Radau coordinates and the canonical point of a model SO₂ molecule

PROBLEM

A molecule consists of a central atom of mass m₀ at r₀ and N satellites of masses mᵢ at rᵢ (i = 1, …, N). The atoms are nonrelativistic point masses moving on one potential energy surface. Sums Σ run over the satellites. Define

mₛ = Σ mᵢ,   M = m₀ + mₛ,
D = Σ mᵢrᵢ/mₛ,   R = (m₀r₀ + mₛD)/M,

so that D is the centre of mass of the satellites and R that of the molecule. The bond vectors are bᵢ = rᵢ − r₀. The letters r, b, q, e, p, P, B, D, R, Q and Π denote vectors, and the square of a vector is its scalar product with itself.

For the numerical parts take SO₂, with sulfur as the central atom, m₀ = 31.972 amu, and two oxygen satellites, m₁ = m₂ = m = 15.995 amu. The geometry and the force field are assumed parameters of a model, and the numerical results belong to that model. The assumed equilibrium bond length is ℓₑ = 1.4 Å and the assumed bond angle is θₑ = 120°. The potential energy is

V = ½k(δℓ₁² + δℓ₂²) + ½fℓₑ²δθ²,

where δℓ₁, δℓ₂ and δθ are the displacements of the bond lengths and of the bond angle (in radians) from equilibrium. The assumed force constants are k = 1000 N/m and f = 80 N/m.

(a) Measure the satellite positions from a point B = r₀ + (1 − g)(D − r₀), where g is a positive constant, so that qᵢ = rᵢ − B. Find the g for which the internal kinetic energy is Σ Pᵢ²/(2mᵢ), with Pᵢ conjugate to qᵢ. This B is the canonical point, and the qᵢ are the Radau vectors. Find their limit for m₀ → ∞.

(b) Locate the canonical point of the model at equilibrium. Calculate the length of the Radau vectors and the angle between them, and check the result with the moment of inertia about the normal to the molecular plane.

(c) For zero angular momentum, express the kinetic and potential energies of small vibrations in the Radau lengths and angle. Calculate the three harmonic wavenumbers.

(d) Check the antisymmetric stretch by a calculation in bond vectors. Then find the errors in the wavenumbers if the kinetic energy of part (a) is kept but the Radau vectors are put into V as though they were the bond vectors.

SOLUTION

(a) The canonical point

Since B = g r₀ + (1 − g)D, the new coordinates are R and

qᵢ = rᵢ − g r₀ − (1 − g)D.   (1)

They form a complete set. Indeed, the mass-weighted mean Q = Σ mᵢqᵢ/mₛ equals D − B = g(D − r₀), so for g > 0 the bond vectors are recovered from

bᵢ = qᵢ + (1/g − 1)Q,   (2)

and R then fixes the position of the molecule.

Let p₀ and pᵢ be the momenta of the atoms, P the momentum conjugate to R, and Π = Σ Pᵢ. By the chain rule, the momentum of an atom is the sum of the new momenta, each multiplied by the derivative of its coordinate with respect to the position of that atom. From (1) and the definition of R,

p₀ = (m₀/M)P − gΠ,
pᵢ = (mᵢ/M)P + Pᵢ − (1 − g)(mᵢ/mₛ)Π.   (3)

The coefficients are constants, so (3) and the kinetic energy derived from it hold both for classical momenta and for the operators −iħ∇.

Insert (3) into T = p₀²/(2m₀) + Σ pᵢ²/(2mᵢ) and collect three kinds of terms.

The terms in P² add up to (m₀ + mₛ)P²/(2M²) = P²/(2M).

The terms linear in P add up to (P·Π/M)[−g + 1 − (1 − g)] = 0. The translation therefore separates for any g.

The remaining terms are the internal kinetic energy:

T_int = g²Π²/(2m₀) + Σ Pᵢ²/(2mᵢ) − (1 − g)Π²/mₛ + (1 − g)²Π²/(2mₛ).

With (1 − g)² − 2(1 − g) = −(1 − g²), this becomes

T_int = Σ Pᵢ²/(2mᵢ) + ½κΠ²,
κ = g²/m₀ − (1 − g²)/mₛ.   (4)

Every cross term Pᵢ·Pⱼ is contained in Π² and carries the same coefficient κ. One condition, κ = 0, thus removes all of them, whatever the number and the masses of the satellites. It reads g²(mₛ + m₀) = m₀, and its positive root is

g = γ = √(m₀/M).   (5)

The Radau vectors and their kinetic energy are

qᵢ = rᵢ − r₀ − (1 − γ)(D − r₀),
T_int = Σ Pᵢ²/(2mᵢ).   (6)

The masses in (6) are those of the satellites themselves.

The position of B follows from D − B = γ(D − r₀) and D − R = γ²(D − r₀). These give

|D − B|² = |D − R| |D − r₀|.

The distance from D to the canonical point is the geometric mean of the distances from D to the centre of mass and from D to the central atom. Because γ² < γ < 1, the canonical point lies between the central atom and the centre of mass.

Finally, qᵢ − bᵢ = −(1 − γ)(D − r₀), and γ = (1 + mₛ/m₀)^(−1/2) gives 1 − γ = mₛ/(2m₀) to first order in mₛ/m₀. For m₀ → ∞ at fixed geometry and fixed satellite masses, B moves onto the central atom and each qᵢ tends to the bond vector bᵢ.

(b) Equilibrium geometry

The masses give mₛ = 2m = 31.990 amu and M = 63.962 amu, so that

γ = √(31.972 amu / 63.962 amu) = 0.7070.

The satellites carry about half of the total mass, and 1 − γ = 0.2930.

For two equal satellites D − r₀ = (b₁ + b₂)/2, and (6) is equivalent to

q₁ − q₂ = b₁ − b₂,   q₁ + q₂ = γ(b₁ + b₂).   (7)

Put the sulfur atom at the origin and the molecule in the xz plane, with z along the bisector and pointing towards D. Write s = sin(θₑ/2) = 0.8660 and c = cos(θₑ/2) = 0.5000. The bond vectors have the components (x, z) = ℓₑ(±s, c), with ℓₑs = 1.212 Å. The three points on the z axis are

D:   z = ℓₑc = 0.7000 Å,
R:   z = (1 − γ²)ℓₑc = 0.3501 Å,
B:   z = (1 − γ)ℓₑc = 0.2051 Å.

By (7), the Radau vectors have the components ℓₑ(±s, γc): the x components are those of the bonds, and the z components are shortened by the factor γ. Denote the Radau lengths by ρ₁ and ρ₂ and the angle between q₁ and q₂ by Θ. At equilibrium ρ₁ = ρ₂ = ρₑ, and

ρₑ = nℓₑ,   n = √(s² + γ²c²),
sin(Θₑ/2) = s/n,   cos(Θₑ/2) = γc/n.   (8)

Numerically n = 0.9354, so

ρₑ = 0.9354 × 1.4 Å = 1.310 Å,
Θₑ = 2 arctan[s/(γc)] = 135.6°.

The Radau vectors are 6.5 % shorter than the bonds, and their angle exceeds the bond angle by 15.6°.

For the check, take the normal to the plane through R. Along z the sulfur atom is at a distance (1 − γ²)ℓₑc from R and the oxygen atoms are at γ²ℓₑc. With m₀ = γ²M and 2m = (1 − γ²)M, the moment of inertia is

I = m₀(1 − γ²)²ℓₑ²c² + 2mℓₑ²(s² + γ⁴c²)
  = 2mℓₑ²(s² + γ²c²) = 2mρₑ².

The sum over the three atoms gives 54.86 amu Å², and the two Radau vectors give 2mρₑ² = 54.86 amu Å².

(c) Harmonic vibrations

Kinetic energy. From (3) and (1),

r₀ × p₀ + Σ rᵢ × pᵢ = R × P + Σ qᵢ × Pᵢ,

so the internal angular momentum is q₁ × P₁ + q₂ × P₂. When it vanishes, its two terms are opposite. Each is then perpendicular to both q₁ and q₂, and for a bent molecule the motion stays in the molecular plane.

Let a prime denote a time derivative. Equation (6) gives Pᵢ = mqᵢ′. If φ₁ and φ₂ are the polar angles of the two vectors in the plane, with Θ = φ₁ − φ₂, the two angular momenta are mρ₁²φ₁′ = L and mρ₂²φ₂′ = −L. Hence

Θ′ = (L/m)(1/ρ₁² + 1/ρ₂²).

The angular part of the kinetic energy is (L²/2m)(1/ρ₁² + 1/ρ₂²). Eliminating L gives

T_int = ½m[ρ₁′² + ρ₂′² + ρ₁²ρ₂²Θ′²/(ρ₁² + ρ₂²)].

For small vibrations the coefficient of Θ′² is taken at equilibrium. Introduce three coordinates with the dimension of length,

X₁ = (δρ₁ + δρ₂)/√2,   X₂ = ρₑδΘ/√2,   X₃ = (δρ₁ − δρ₂)/√2.

Then

T_int = ½m(X₁′² + X₂′² + X₃′²).   (9)

Potential energy. V is quadratic in the bond displacements, so these are needed to first order in X₁, X₂ and X₃. Exchange of the satellites leaves ℓ₁ + ℓ₂, θ, X₁ and X₂ unchanged and reverses ℓ₁ − ℓ₂ and X₃. The symmetric and antisymmetric displacements therefore do not mix at first order and can be treated separately.

For a symmetric geometry, with ℓ₁ = ℓ₂ = ℓ and ρ₁ = ρ₂ = ρ, equation (7) gives ℓ sin(θ/2) = ρ sin(Θ/2) and γℓ cos(θ/2) = ρ cos(Θ/2). Thus

ℓ² = ρ²[sin²(Θ/2) + cos²(Θ/2)/γ²],
tan(θ/2) = γ tan(Θ/2).

Differentiating at equilibrium and using (8), we obtain

δℓ/ℓₑ = δρ/ρₑ − ½wδΘ,   δθ = (n²/γ)δΘ,

where w = sc(1 − γ²)/γ = 0.3063.

For the antisymmetric displacement, the scalar product of the two equations (7) gives ρ₁² − ρ₂² = γ(ℓ₁² − ℓ₂²). To first order this is δℓ₁ − δℓ₂ = (n/γ)(δρ₁ − δρ₂). In terms of the X coordinates the three relations are

(δℓ₁ + δℓ₂)/√2 = (X₁ − wX₂)/n,
ℓₑδθ = √2 (n/γ)X₂,
(δℓ₁ − δℓ₂)/√2 = (n/γ)X₃.   (10)

The squares of the first and third lines add up to δℓ₁² + δℓ₂². Substitution into V gives

V = ½(F₁₁X₁² + 2F₁₂X₁X₂ + F₂₂X₂² + F₃₃X₃²),   (11)

with

F₁₁ = k/n² = 1143 N/m,
F₁₂ = −kw/n² = −350.1 N/m,
F₂₂ = kw²/n² + 2fn²/γ² = 387.3 N/m,
F₃₃ = kn²/γ² = 1750 N/m.

The potential has no cross terms in the bond lengths and bond angle, but it has them in the Radau coordinates. Stretching and bending are coupled by F₁₂, and the product δρ₁δρ₂ has the coefficient (F₁₁ − F₃₃)/2 = −304 N/m.

Wavenumbers. By (9), all three coordinates have the same mass m. The squared angular frequencies are therefore ω² = Λ/m, where Λ is an eigenvalue of the force constant matrix in (11):

Λ₁,₂ = ½(F₁₁ + F₂₂) ± √[¼(F₁₁ − F₂₂)² + F₁₂²],   Λ₃ = F₃₃.

The symmetric block gives

Λ₁,₂ = 765.1 N/m ± 515.1 N/m,

that is, Λ₁ = 1280 N/m and Λ₂ = 250.0 N/m. With m = 2.656 × 10⁻²⁶ kg and the speed of light c₀, the wavenumber is ν̃ = ω/(2πc₀). Since N/(m kg) = s⁻², the results are

upper symmetric mode:   ω₁ = 2.195 × 10¹⁴ s⁻¹,   ν̃₁ = 1166 cm⁻¹,
lower symmetric mode:   ω₂ = 9.703 × 10¹³ s⁻¹,   ν̃₂ = 515 cm⁻¹,
antisymmetric stretch:   ω₃ = 2.567 × 10¹⁴ s⁻¹,   ν̃₃ = 1363 cm⁻¹.

(d) Comparison with bond vectors

The choice g = 1 in (1) makes the coordinates the bond vectors, and (4) then has κ = 1/m₀. With P₁ and P₂ now conjugate to b₁ and b₂,

T_int = (P₁² + P₂²)/(2m) + (P₁ + P₂)²/(2m₀).   (12)

This form contains the cross term P₁·P₂/m₀.

Let Y = (δℓ₁ − δℓ₂)/√2 have the conjugate momentum u, and let e₁ and e₂ be the unit vectors along the bonds. In the antisymmetric vibration the chain rule gives P₁ = ue₁/√2 and P₂ = −ue₂/√2. At equilibrium |e₁ − e₂| = 2s, so (P₁ + P₂)² = 2s²u², and the energy of this vibration is

½(1/m + 2s²/m₀)u² + ½kY².

It follows that

ω₃² = (k/m)(1 + 2ms²/m₀),

which gives ν̃₃ = 1363 cm⁻¹. This is the result of part (c), because 1/γ² = 1 + 2m/m₀ implies n²/γ² = c² + s²/γ² = 1 + 2ms²/m₀. The same factor, 1.750, enters through the kinetic energy in bond vectors and through the potential energy in Radau vectors.

Putting the Radau vectors into V as though they were the bond vectors amounts to setting γ = 1 in (7), (8) and (10). Then n = 1 and w = 0, so that F₁₁ = F₃₃ = k, F₂₂ = 2f and F₁₂ = 0. The two stretches become degenerate at

√(k/m)/(2πc₀) = 1030 cm⁻¹,

and the bend lies at

√(2f/m)/(2πc₀) = 412 cm⁻¹.

These are the wavenumbers of the model with an infinitely heavy central atom. Compared with part (c), ν̃₁ is too low by 11.6 %, ν̃₂ by 20.0 % and ν̃₃ by 24.4 %, and the separation ν̃₃ − ν̃₁ = 197 cm⁻¹ is lost. To describe the molecule with its finite sulfur mass, the kinetic energy (6) has to be combined with the potential evaluated at the bond vectors (2) with g = γ, which for these masses are

bᵢ = qᵢ + ½(1/γ − 1)(q₁ + q₂) = qᵢ + 0.2072 (q₁ + q₂).

The three wavenumbers of part (c) are plotted against the mass m₀ of the central atom, with m = 15.995 amu and with ℓₑ, θₑ, k and f held fixed. As m₀ grows, the two stretches merge at 1030 cm⁻¹ and the bend falls to 412 cm⁻¹, the values for γ = 1. The height of each curve above its limit is the error made by treating the Radau vectors as bond vectors, and at the sulfur mass it is largest for the antisymmetric stretch.

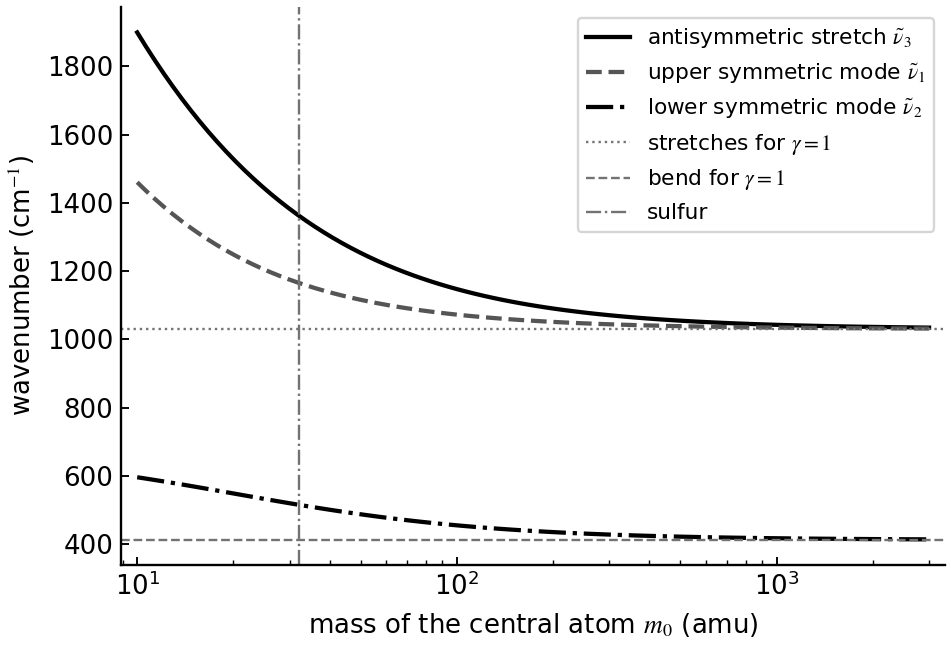

